How do I get mobility and threshold voltage from the turn-on charge of a thin-film transistor?

My exercise concerns an n-channel hydrogenated amorphous silicon transistor of length L = 20 µm and width W = 1000 µm. Its gate capacitance per area is C = 20 nF/cm², with a standard error of 2 %. Source and drain are grounded and the channel is empty. At t = 0 the gate steps from zero to V_G = 15 V. These readings of the magnitude Q of the channel charge were made up for the exercise:

t = 5 ns: Q = 8.7 pC
t = 10 ns: Q = 12.6 pC
t = 20 ns: Q = 17.8 pC
t = 30 ns: Q = 21.5 pC
t = 40 ns: Q = 25.1 pC

The final charge is Q∞ = 50.4 pC. Each charge has an independent standard error σ = 0.2 pC. Why does Q grow as √t? What mobility μ and threshold voltage V_T follow, and with what errors?

Answer

Each contact launches a sharp charge front that advances as √t. The final charge fixes the overdrive V₀ = V_G − V_T, and the early growth then fixes μ.

1. The model

Assume a constant mobility, drift without diffusion or trapping, contacts without resistance, and a local capacitor relation: the electron charge per area is −Cu, with u = V_G − V_T − V ≥ 0. Here V(x,t) is the channel potential at distance x from the source. The inferred parameters belong to this model.

The electron velocity is μ ∂V/∂x = −μ ∂u/∂x, so charge conservation gives

∂u/∂t = μ ∂/∂x (u ∂u/∂x), with u(0,t) = V₀ and u(x,0) = 0.

2. The front

For a long channel put u = V₀ f(η), with η = x/√(μV₀t). Then

(f f′)′ + ηf′/2 = 0, f(0) = 1.  (1)

Integrate from η to infinity, with no charge or current far ahead:

−f f′ = ηf/2 + ½ ∫ f dη, the integral running from η to ∞.

Wherever f is positive, this makes f′ ≤ −η/2. Hence f reaches zero at a finite η_f ≤ 2, and the channel beyond is still empty. Dividing by f and approaching that point gives f′ = −η_f/2 there.

To find η_f, write f = η_f² g(s), with s = 1 − η/η_f. Equation (1) becomes

(g g′)′ = (1 − s) g′/2, g(0) = 0, g′(0) = 1/2,

with primes now denoting d/ds. Matching powers of s gives

g = s/2 − s²/8 + s³/144 + c₄s⁴ + c₅s⁵ + …,
c₄ = 8.681 × 10⁻⁴, c₅ = 6.366 × 10⁻⁵.

The contact condition f(0) = 1 requires η_f = 1/√g(1). With these five terms the front lies at

x_f = η_f √(μV₀t), η_f = 1.616,

and the area under the profile is

κ = ∫ f dη = η_f³ ∫₀¹ g ds = 0.8875.

As a check, multiplying (1) by η and integrating by parts requires ∫ ηf dη = 1/2. The five terms give 0.49998.

3. The charge

Because the channel ahead of each front is empty, the fronts from source and drain advance independently until they meet at x = L/2, at the time

t_m = L²/(4η_f² μV₀).

Up to then their charges add:

Q = A√t, A = 2κCWV₀ √(μV₀).  (2)

In the final state u = V₀ everywhere, so Q∞ = CWLV₀. Solving these relations for the unknowns,

V_T = V_G − Q∞/(CWL),
μ = A²CWL³/(4κ²Q∞³),
t_m = [κQ∞/(η_f A)]².  (3)

4. The fit

Minimising χ² = Σ(Qᵢ − A√tᵢ)²/σ² gives A = ΣQᵢ√tᵢ / Σtᵢ. This is linear in the independent readings, so its standard error is σ/√(Σtᵢ). Your data yield

A = 3.956 ± 0.020 pC/√ns,

with χ² = 1.9 for four degrees of freedom. The final charge gives V₀ = 12.6 V.

Equation (3) puts the meeting at t_m = 48.9 ns, when the channel holds the fraction κ/η_f = 0.549 of its final charge. All five readings precede it, as (2) requires. At the last one each front has travelled 9.04 µm.

The charge rises steeply at first and then ever more slowly: the curve Q = A√t, drawn against time with the fitted A = 3.956 pC/√ns, passes within σ = 0.2 pC of all five readings. At t_m, where the fronts meet and (2) ceases to apply, it has reached only 27.7 pC of the final Q∞ = 50.4 pC.

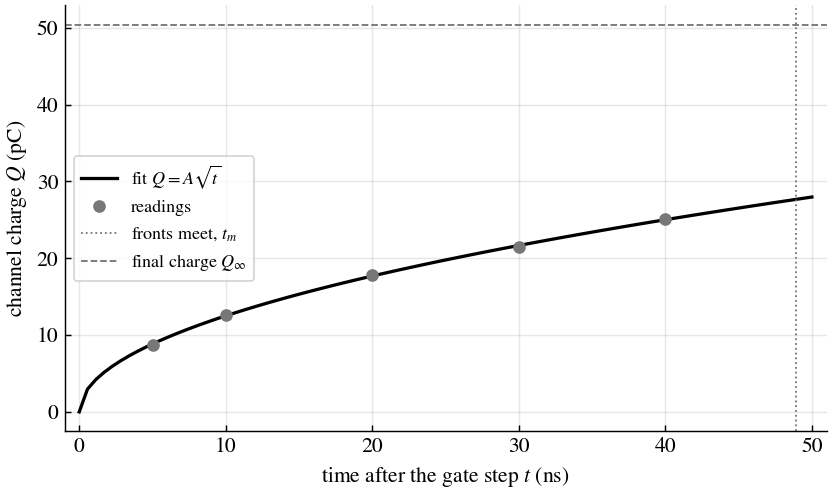

5. How the errors carry through

Treat L, W, V_G and the times as free of error. To first order, (3) gives

δμ/μ = 2 δA/A − 3 δQ∞/Q∞ + δC/C,
δV_T = V₀ (δC/C − δQ∞/Q∞),
δt_m/t_m = 2 (δQ∞/Q∞ − δA/A).

The relative standard errors of A, Q∞ and C are r_A = 0.49 %, r_Q = 0.40 % and r_C = 2 %. They are independent, so the contributions add in quadrature:

r_μ = √(4r_A² + 9r_Q² + r_C²) = 2.5 %,
r_V = √(r_Q² + r_C²) = 2.0 %,

where r_μ is the relative error of μ and V₀r_V is the error of V_T. The results are

μ = 0.621 ± 0.016 cm²/(V s),
V_T = 2.40 ± 0.26 V,
t_m = 48.9 ± 0.6 ns.

The capacitance contributes the largest term to the errors of both μ and V_T, and it drops out of t_m. Since μ and V_T share the errors of C and Q∞, they are correlated, with coefficient (3r_Q² + r_C²)/(r_μ r_V) = 0.87.

A common calibration error acts differently. If every charge reads high by a small fraction ε, both A and Q∞ rise by that fraction. The inferred μ then falls by the fraction ε and V_T falls by εV₀, while t_m is unchanged.